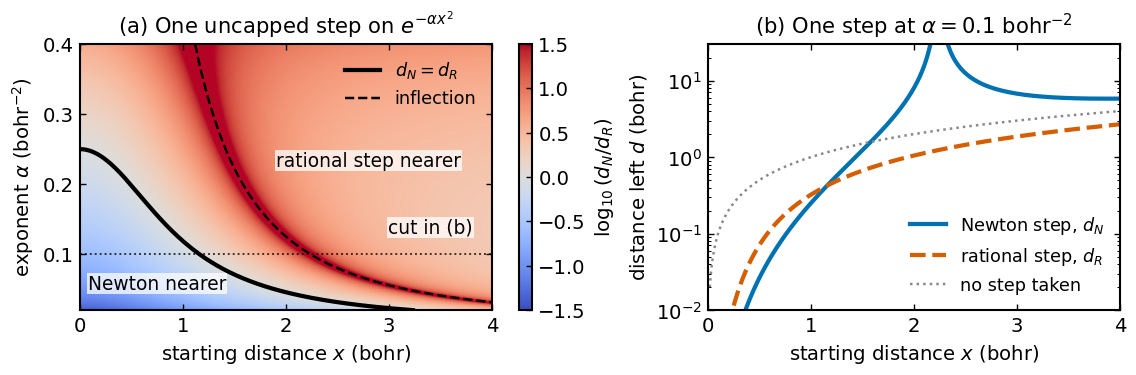

**1. The density is a single Gaussian, $\rho=e^{-\alpha x^2}$, and the search wants its maximum at $x=0$. In panel (b), the blue curve falls again to the right of its spike. Is Newton's method recovering there?**

No. Compare it with the dotted grey line, which marks staying put. At $x=4$ bohr, blue is near 6 bohr, so the Newton step has moved about 2 bohr outwards. The formula agrees: the step $-\rho'/\rho''=x/(2\alpha x^2-1)$ is $4/2.2\approx1.8$ bohr, away from the maximum. Blue falls because these wrong-way steps get shorter. The rational step ends below grey, so it has moved inwards.

**2. Suppose a program uses Newton where $\rho''<0$ and the rational step elsewhere. Does it always pick the step that lands nearer?**

No. That rule switches at the dashed inflection curve in panel (a), but the ranking changes at the solid one. Follow the dotted cut between the two. At $x=2$ bohr the curvature still has the right sign, yet it is so weak that Newton moves by $2/(0.8-1)=-10$ bohr and lands 8 bohr beyond the maximum. The rational step leaves about 1 bohr. The sign of the curvature guarantees Newton's direction, but not a sensible length.

**3. Very close to the maximum, should Newton win for every $\alpha$?**

Follow the solid curve to the left edge: above that point, the rational step wins however small $x$ is. This step maximises the local quadratic model of the change in $\rho$ divided by $1+q^2$, with $q$ the step in bohr. For small $x$, the signed positions after one step are

$$x_N\approx-2\alpha x^3,\qquad x_R\approx(1-2\alpha)x^3 .$$

Newton overshoots; over the range of $\alpha$ drawn, the rational step stops short. Both errors are cubic, so the contest is between prefactors, and they tie when $2\alpha=1-2\alpha$. A narrow Gaussian makes Newton's overshoot large, while the same narrowness offsets part of the rational step's shortfall.

**4. Now replace the divisor by $1+q^2/L^2$, with $L=2$ bohr. Which step wins close to the maximum at $\alpha=0.1$ bohr$^{-2}$? Can the existing map tell you?**

It can. Measuring every length in units of $L$ restores the old divisor and turns the exponent into $\alpha L^2=0.4$. So read the colour at the top of the left edge, not at the height of the cut: it is red, and the rational step wins.

The prefactors confirm it. Newton's remains $2\alpha=0.2$ bohr$^{-2}$, while the rational one becomes $1/L^2-2\alpha=0.25-0.2=0.05$ bohr$^{-2}$. With the original divisor it was $0.8$, so a fourfold advantage for Newton has become a fourfold advantage for its rival. The solid boundary therefore belongs to the Gaussian and the chosen length together: near the maximum, what decides is $\alpha L^2$.